# The Aharonov–Casher phase when the enclosed charge can respond

The Aharonov–Casher phase is proportional to the charge per unit length of a straight, uniform line charge that a magnetic moment encircles, or to the point charge that a fluxon circles. Its derivation treats the charge as a prescribed number. We locate this assumption, drop it for a fluxon circling a gated aluminium island in a Josephson array, and derive and evaluate the correction. At each **Predict**, work out an answer before reading on.

We use SI units with $e>0$. Motion takes place in the plane $z=0$, with polar coordinates $\rho$ and $\psi$. Counterclockwise, seen from $+z$, is the positive sense. A path has the amplitude $e^{iS/\hbar}$, so a term $L$ in the Lagrangian contributes the phase $\hbar^{-1}\int L\,dt$.

## 1. The two phases for prescribed fields

A neutral particle of mass $M$ and velocity $\mathbf v$ carries either a magnetic moment $\boldsymbol\mu$ through a static electric field $\mathbf E$, or an electric dipole $\mathbf d$ through a static magnetic field $\mathbf B$. We make three assumptions:

1. The coupling is kept to first order in $v/c$.
2. The moment is fixed in size and direction.
3. The sources of the field are rigid: the particle does not act back on them, and their strength is a prescribed number.

To first order in $v/c$, the Lorentz transformation gives the rest-frame fields $\mathbf B'=-\mathbf v\times\mathbf E/c^2$ in the first case and $\mathbf E'=\mathbf v\times\mathbf B$ in the second. The interaction Lagrangian is $\boldsymbol\mu\cdot\mathbf B'$ or $\mathbf d\cdot\mathbf E'$.

> **Predict.** The particle goes round a fixed loop twice as fast. What happens to the phase from this interaction?

Nothing happens to it. Reordering the triple products gives

$$
L_{\rm int}=\mathbf v\cdot\mathbf a,\qquad
\mathbf a_{\rm AC}=\frac{\boldsymbol\mu\times\mathbf E}{c^2},\qquad
\mathbf a_{\rm HMW}=\mathbf B\times\mathbf d. \tag{1}
$$

The canonical momentum is $\mathbf p=M\mathbf v+\mathbf a$, and the Hamiltonian is $(\mathbf p-\mathbf a)^2/2M$. Since $\mathbf v\,dt=d\mathbf l$, time drops out of the phase:

$$
\varphi_{\rm AC}=\frac{1}{\hbar c^2}\oint(\boldsymbol\mu\times\mathbf E)\cdot d\mathbf l,\qquad
\varphi_{\rm HMW}=\frac1\hbar\oint(\mathbf B\times\mathbf d)\cdot d\mathbf l. \tag{2}
$$

These are the Aharonov–Casher and He–McKellar–Wilkens phases.

For a line charge $\lambda$ on the $z$ axis, $\mathbf E=\lambda\hat{\boldsymbol\rho}/2\pi\varepsilon_0\rho$. With $\boldsymbol\mu=\mu\hat{\mathbf z}$ and $\hat{\mathbf z}\times\hat{\boldsymbol\rho}=\hat{\boldsymbol\psi}$, one positive turn gives $\varphi_{\rm AC}=\mu\lambda/\hbar\varepsilon_0c^2$. For $\mathbf d=d\,\hat{\mathbf z}$ and a field that has the form $\mathbf B=b\hat{\boldsymbol\rho}/2\pi\rho$ along the path, the reversed cross product gives $\varphi_{\rm HMW}=-db/\hbar$.

## 2. From a moment to a fluxon

Represent a fluxon by a thin, infinitely long tube of flux $\Phi$ along $+z$. Such a tube is a line of magnetic moments with moment $\Phi/\mu_0$ per unit length. Let it move round a point charge $Q$ at the origin.

> **Predict.** The field of a point charge falls as the inverse square of the distance. Does the phase now depend on the radius of the orbit?

It does not, because the coupling must be summed along the tube. The radial field integrates to

$$
\int_{-\infty}^{\infty}\frac{Q\rho\,dz}{4\pi\varepsilon_0(\rho^2+z^2)^{3/2}}=\frac{Q}{2\pi\varepsilon_0\rho}.
$$

The azimuthal velocity is $\rho\dot\psi$, so $\rho$ cancels in (1). With $\mu_0\varepsilon_0c^2=1$ we obtain $L_{\rm int}=Q\Phi\dot\psi/2\pi$.

A fluxon carries the flux quantum $\Phi_0=h/2e$. Writing $f=\Phi_0/2\pi=\hbar/2e$, we have

$$
L_{\rm int}=fQ\dot\psi,\qquad
\varphi=\frac f\hbar\int Q\,\dot\psi\,dt=\frac{\Phi_0Q}{\hbar}=2\pi\frac{Q}{2e}. \tag{3}
$$

A rigid charge made of whole Cooper pairs therefore gives a multiple of $2\pi$. A phase factor different from 1 requires a charge that is not restricted to multiples of $2e$, and we shall supply it with a gate.

## 3. Where the assumption enters

> **Predict.** Which step in (3) uses assumption 3?

It is the step that takes $Q$ outside the integral and gives it a value known in advance. The corresponding step in (2) treats $\mathbf E$ or $\mathbf B$ as a given function of position.

If the source is a dynamical system, two things change. Its charge becomes an operator, whose mean need not equal the nominal value. That mean can also depend on $\dot\psi$, in which case the coupling is no longer linear in the velocity and time no longer drops out. To find both effects we need a Lagrangian for the source.

## 4. A source that can respond

We model the aluminium island and its surroundings with the following premises.

- The island, at potential $V$, is joined to its neighbours in the array by junctions of total capacitance $C_J$ and total Josephson energy $E_J$.
- The neighbours act as one superconducting electrode, at potential $U$. Potentials are measured from the distant edge of the array.
- A gate, held at the potential $V_g$, charges the island through a capacitance $C_g$. No other capacitance is included.
- The fluxon follows a prescribed circle $\psi(t)$, centred on the island and lying outside the surrounding electrode.
- The temperature is zero, and there are no quasiparticles and no dissipation.

> **Predict.** What potential $U$ does the circling fluxon produce? Find its sign as well as its size.

Each turn carries one flux quantum across a radial line from the electrode to the edge, so by Faraday's law $\int U\,dt$ has the magnitude $\Phi_0$ per turn. The electric field of moving flux is $-\mathbf v\times\mathbf B$, which points inward for counterclockwise motion. The centre is therefore at a lower potential than the edge. Taking the model to be rotationally symmetric, we have

$$
U=-f\dot\psi .
$$

Let $\delta$ be the gauge-invariant phase difference across the island's junctions, oriented so that the Josephson relation reads $V-U=f\dot\delta$. The circuit Lagrangian is the capacitive energy minus the Josephson energy $-E_J\cos\delta$:

$$
\begin{aligned}
L&=\tfrac12C_J(V-U)^2+\tfrac12C_g(V_g-V)^2+E_J\cos\delta\\
&=\tfrac12C_Jf^2\dot\delta^2+\tfrac12C_g\,(W-f\dot\delta)^2+E_J\cos\delta,
\end{aligned} \tag{4}
$$

where

$$
W=V_g+f\dot\psi .
$$

The motion of the fluxon thus acts on the island as a shift of the gate voltage.

> **Predict.** In (3), $\partial L_{\rm int}/\partial\dot\psi=fQ$. Which charge plays the part of $Q$ in (4)?

Differentiating at fixed $\delta$ and $\dot\delta$ gives

$$
\frac{\partial L}{\partial\dot\psi}=fQ,\qquad Q=C_g(V_g-V). \tag{5}
$$

It is the charge on the gate plate. The circuit thus gives $\partial L/\partial\dot\psi$ the same form as (3) does, with the gate-plate charge in the place of the point charge.

The rigid-source assumption now has a concrete meaning: the island stays at $V=0$. In that case

$$
Q=C_gV_g,\qquad \varphi_0=2\pi n_g,\qquad n_g=\frac{C_gV_g}{2e}. \tag{6}
$$

Dropping the assumption means letting $V$ follow from the dynamics.

## 5. Quantising the island

Define the total capacitance, the charging energy and the gate's share of the capacitance by

$$
C=C_J+C_g,\qquad E_C=\frac{e^2}{2C},\qquad \kappa=\frac{C_g}{C}.
$$

Write the momentum conjugate to $\delta$ as $\hbar n=\partial L/\partial\dot\delta$. Then $2en=Cf\dot\delta-C_gW$, which is the charge on the island. The Legendre transform $H=\hbar n\dot\delta-L$ gives

$$
H=K-\tfrac12C_gW^2,\qquad K=4E_C(n+x)^2-E_J\cos\delta,\qquad x=\frac{C_gW}{2e}. \tag{7}
$$

The term $-\tfrac12C_gW^2$ contains no island operator, but it depends on $\dot\psi$ and so contributes to the phase.

Wave functions are $2\pi$-periodic in $\delta$, so $n=-i\,\partial/\partial\delta$ has integer eigenvalues. In this basis $K$ is tridiagonal:

$$
K_{nn}=4E_C(n+x)^2,\qquad K_{n,n\pm1}=-\tfrac12E_J . \tag{8}
$$

Call its lowest eigenvalue $\epsilon(x)$.

> **Predict.** Without diagonalising, what can you say about $\epsilon(x)$?

Relabelling $n\to n-1$ undoes the shift $x\to x+1$, so $\epsilon$ has period 1. Relabelling $n\to-n$ undoes $x\to-x$, so $\epsilon$ is even. For $E_J>0$ the off-diagonal elements are negative and connect all charge states. By the Perron–Frobenius theorem the ground state is then nondegenerate, which makes $\epsilon(x)$ smooth.

The ground-state energy of $H$ is

$$
G(W)=\epsilon(x)-\tfrac12C_gW^2 .
$$

A Legendre transform reverses the sign of a derivative with respect to a parameter, so $\partial H/\partial W=-\partial L/\partial W=-Q$. The Hellmann–Feynman theorem then gives the mean charge:

$$
\langle Q\rangle=-\frac{dG}{dW}=C_gW-\frac{C_g}{2e}\,\epsilon'(x). \tag{9}
$$

For a fluxon at rest, $W=V_g$ and $x=n_g$. Comparing (9) with (5) shows that the island then has the mean potential $\langle V\rangle=\epsilon'(n_g)/2e$. Wherever $\epsilon$ has a slope, the assumption $V=0$ fails even before the fluxon moves.

## 6. The phase of one turn

Let the fluxon circle steadily with period $T$, so that $\dot\psi=\pm2\pi/T$ and $W=V_g\pm\Phi_0/T$. The Hamiltonian (7) is then independent of time. We take the island to be in its ground state, which gathers the phase $-GT/\hbar$ per turn. The phase due to the motion is what remains after subtracting the phase gathered in the same time with the fluxon at rest.

> **Predict.** Can you get this phase by putting the charge $\langle Q\rangle$ present during the motion into (3)?

No. Using (9),

$$
\varphi_\pm=-\frac T\hbar\Big[G\big(V_g\pm\tfrac{\Phi_0}{T}\big)-G(V_g)\Big]
=\frac T\hbar\int_{V_g}^{V_g\pm\Phi_0/T}\langle Q\rangle\,dW . \tag{10}
$$

The interval has the length $\Phi_0/T$. The phase is therefore $\pm\Phi_0/\hbar$ times the charge *averaged over the interval* between rest and motion. Using the charge at the end of the interval would double the term linear in the speed.

To evaluate (10), introduce the shift of $x$ that the motion produces:

$$
\eta=\frac{C_g\Phi_0}{2eT},\qquad x=n_g\pm\eta,\qquad \frac T\hbar=\frac{\pi\kappa}{4E_C\,\eta}.
$$

The term $-\tfrac12C_gW^2$ in $G$ contributes $\pi[(n_g\pm\eta)^2-n_g^2]/\eta$. Adding the contribution of $\epsilon$ gives

$$
\varphi_\pm=\pm2\pi n_g+\pi\eta-\frac{\pi\kappa}{4E_C}\,
\frac{\epsilon(n_g\pm\eta)-\epsilon(n_g)}{\eta}. \tag{11}
$$

The first term is the rigid result (6). The other two come from dropping assumption 3.

## 7. The first correction

> **Predict.** Let the fluxon move ever more slowly. Do both new terms vanish?

The term $\pi\eta$ vanishes, but the difference quotient tends to a derivative and survives.

Separate the parts that are odd and even under reversal of the motion, $\varphi_{\rm odd}=\tfrac12(\varphi_+-\varphi_-)$ and $\varphi_{\rm even}=\tfrac12(\varphi_++\varphi_-)$. The odd part is the difference between the phases of two half turns made at the same speed, one on each side of the island. It is the quantity to compare with the Aharonov–Casher phase, which changes sign with the direction of the loop.

Taylor expansion of (11) in $\eta$ gives $\varphi_{\rm odd}=2\pi n_g+\Delta\varphi+O(\eta^2)$, with

$$
\boxed{\;\Delta\varphi=-\frac{\pi\kappa}{4E_C}\,\epsilon'(n_g)=-\frac{\Phi_0}{\hbar}\,C_g\langle V\rangle\;} \tag{12}
$$

This is the first correction. It contains neither the period nor the radius of the orbit. Its second form says that the island's mean potential at rest removes the charge $C_g\langle V\rangle$ from the gate plate, and that the fluxon registers the charge that is left.

The even part is

$$
\varphi_{\rm even}=\pi\eta\left[1-\frac{\kappa\,\epsilon''(n_g)}{8E_C}\right]+O(\eta^3). \tag{13}
$$

Since $\pi\eta=C_g\Phi_0^2/2\hbar T$, this part is proportional to the speed. It corresponds to a term in $\dot\psi^2$ in the fluxon's effective Lagrangian, that is, to an added moment of inertia. It cancels between two half turns of equal speed.

> **Predict.** Check (12) by elementary electrostatics. What should the phase be if $E_J=0$ and $|n_g|<\tfrac12$?

With no tunnelling, the island keeps $n=0$, and $C_g$ is in series with $C_J$. The gate plate carries $V_gC_gC_J/C=(1-\kappa)C_gV_g$, so the phase should be $2\pi(1-\kappa)n_g$. In (12) we have $\epsilon=4E_Cx^2$, which gives $\Delta\varphi=-2\pi\kappa n_g$. The two results agree.

> **Predict.** For $E_J>0$, are there gate voltages at which the correction vanishes?

Yes. An even function of period 1 is symmetric about every integer and every half-integer. At those values of $n_g$ we have $\epsilon(n_g+\eta)=\epsilon(n_g-\eta)$, and (11) gives $\varphi_{\rm odd}=2\pi n_g$ for any $\eta$. In particular, the phase $\pi$ still occurs at $n_g=\tfrac12$. The correction bends the curve of phase against gate voltage between these fixed points and leaves its period unchanged.

## 8. Strong Josephson coupling

> **Predict.** When $E_J\gg E_C$, does $\Delta\varphi$ fall as a power of $E_C/E_J$, or faster?

It falls faster, because the dependence on $x$ arises from tunnelling. Write the wave function as $e^{-ix\delta}u(\delta)$. This removes $x$ from the operator $K$ and imposes the condition $u(\delta+2\pi)=e^{2\pi ix}u(\delta)$. Thus $\epsilon(x)$ is the lowest Bloch band of a particle in the potential $-E_J\cos\delta$.

For deep wells, the leading tight-binding term is hopping between adjacent wells. It gives a cosine band of width $w=\epsilon(\tfrac12)-\epsilon(0)$ about a mean $\bar\epsilon$, and (12) becomes

$$
\epsilon(x)\simeq\bar\epsilon-\frac w2\cos2\pi x,\qquad
\Delta\varphi\simeq-\frac{\pi^2\kappa\,w}{4E_C}\,\sin2\pi n_g . \tag{14}
$$

The hopping amplitude contains the WKB factor $e^{-s}$, where

$$
s=\int_0^{2\pi}\sqrt{\frac{E_J(1-\cos\delta)}{4E_C}}\;d\delta=\sqrt{\frac{8E_J}{E_C}} .
$$

In the variable $\delta/2$, the equation for $u$ is Mathieu's equation with a parameter of magnitude $E_J/2E_C$. The known asymptotic width of its lowest band, for large values of that parameter, supplies the prefactor:

$$
w\simeq32\sqrt{\frac2\pi}\;E_C\left(\frac{E_J}{2E_C}\right)^{3/4}e^{-s}. \tag{15}
$$

The odd part of the phase therefore approaches the rigid result exponentially in $\sqrt{E_J/E_C}$. Strong Josephson coupling flattens the band, and a flat band means $\langle V\rangle=0$ for a fluxon at rest.

The cosine band also gives the effect of finite speed on the odd part. Inserting it in (11) multiplies the correction in (14) by

$$
\frac{\sin2\pi\eta}{2\pi\eta}=1-\frac{(2\pi\eta)^2}{6}+O(\eta^4). \tag{16}
$$

## 9. How large is the correction?

We describe the aluminium island by assumed model parameters: $C_J=$ 0.9 fF, $C_g=$ 0.1 fF and $E_J=$ 0.4 meV, with an assumed orbital period $T=$ 1 ns. The results below belong to this model circuit, and no measured property of aluminium enters them.

These parameters give $\kappa=$ 0.10, $E_C=$ 0.0801 meV and $E_J/E_C=$ 4.99. We set $n_g=$ 0.25, where the sine in (14) is largest. This requires $V_g=$ 0.801 mV, and the rigid phase is $\varphi_0=$ 1.571 rad.

> **Predict.** Which is larger here, the correction $|\Delta\varphi|$ that survives slow motion or the speed-dependent part $\varphi_{\rm even}$?

We diagonalise (8) with $n$ running from $-10$ to $10$. The band has the slope $\epsilon'(n_g)/E_C=$ 0.242, so the island's mean potential is 0.00968 mV. Equation (12) gives

$\Delta\varphi=$ −0.0190 rad.

The correction lowers the phase by 1.2 %, to 1.552 rad. The same diagonalisation gives $w/E_C=$ 0.0770, with which the cosine formula (14) yields −0.0190 rad.

The motion shifts $x$ by $\eta=$ 6.45 × 10⁻⁴. Equation (13) then gives $\varphi_{\rm even}=$ 0.00203 rad, which is smaller than $|\Delta\varphi|$ by a factor of 9.4. By (16), the finite speed changes $\Delta\varphi$ itself by a fraction 2.7 × 10⁻⁶.

The table repeats the calculation for other assumed Josephson energies, with the same capacitances and gate voltage.

| $E_J$ (meV) | $E_J/E_C$ | $\Delta\varphi$ from (8) and (12) (rad) | $\Delta\varphi$ from (14) and (15) (rad) |
|---|---|---|---|
| 0 | 0 | −0.157 | not applicable |
| 0.2 | 2.50 | −0.0642 | −0.0852 |
| 0.4 | 4.99 | −0.0190 | −0.0225 |
| 0.8 | 9.99 | −0.00247 | −0.00276 |
| 1.6 | 20.0 | −1.06 × 10⁻⁴ | −1.15 × 10⁻⁴ |

The ratio of the asymptotic estimate to the diagonalisation result falls from 1.33 to 1.08 down the table.

Compared with the sawtooth of an island without tunnelling, the correction for $E_J>0$ is smaller and smoother, as the plot of $\Delta\varphi$ over one period of $n_g$ shows for fixed $\kappa=$ 0.10 and $E_C=$ 0.0801 meV. Tunnelling replaces the jump at $n_g=\tfrac12$ by a passage through zero, with the phase lowered below this point and raised above it. The cosine formula (14), with $w$ taken from the diagonalisation, misses a slight skew towards $n_g=\tfrac12$ at $E_J=$ 0.2 meV but follows the full result closely at 0.4 meV.

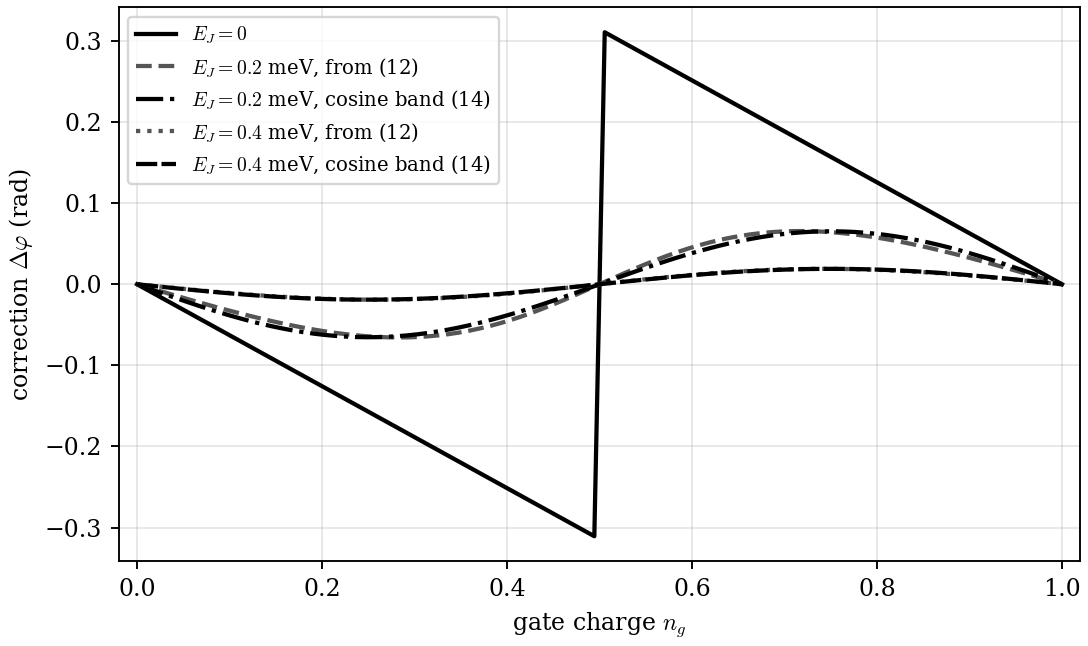

> **Predict.** Does raising $E_J$ remove every effect of the responding source?

It does not. As the band flattens, $\Delta\varphi$ tends to zero but (13) tends to $\pi\eta$, and in the last row $|\Delta\varphi|$ is already smaller than $\pi\eta$. A strongly coupled island follows the potential $U$ of its neighbours, so the moving fluxon still changes the charge on the gate capacitor.

Within the premises of Section 4 and for steady circling in the ground state, the rigid-source phase of a single turn is thus recovered by taking two limits. Strong coupling, $E_J/E_C\to\infty$, removes the correction that is odd in the direction of motion, and slow circling, $\eta\to0$, removes the one that is even.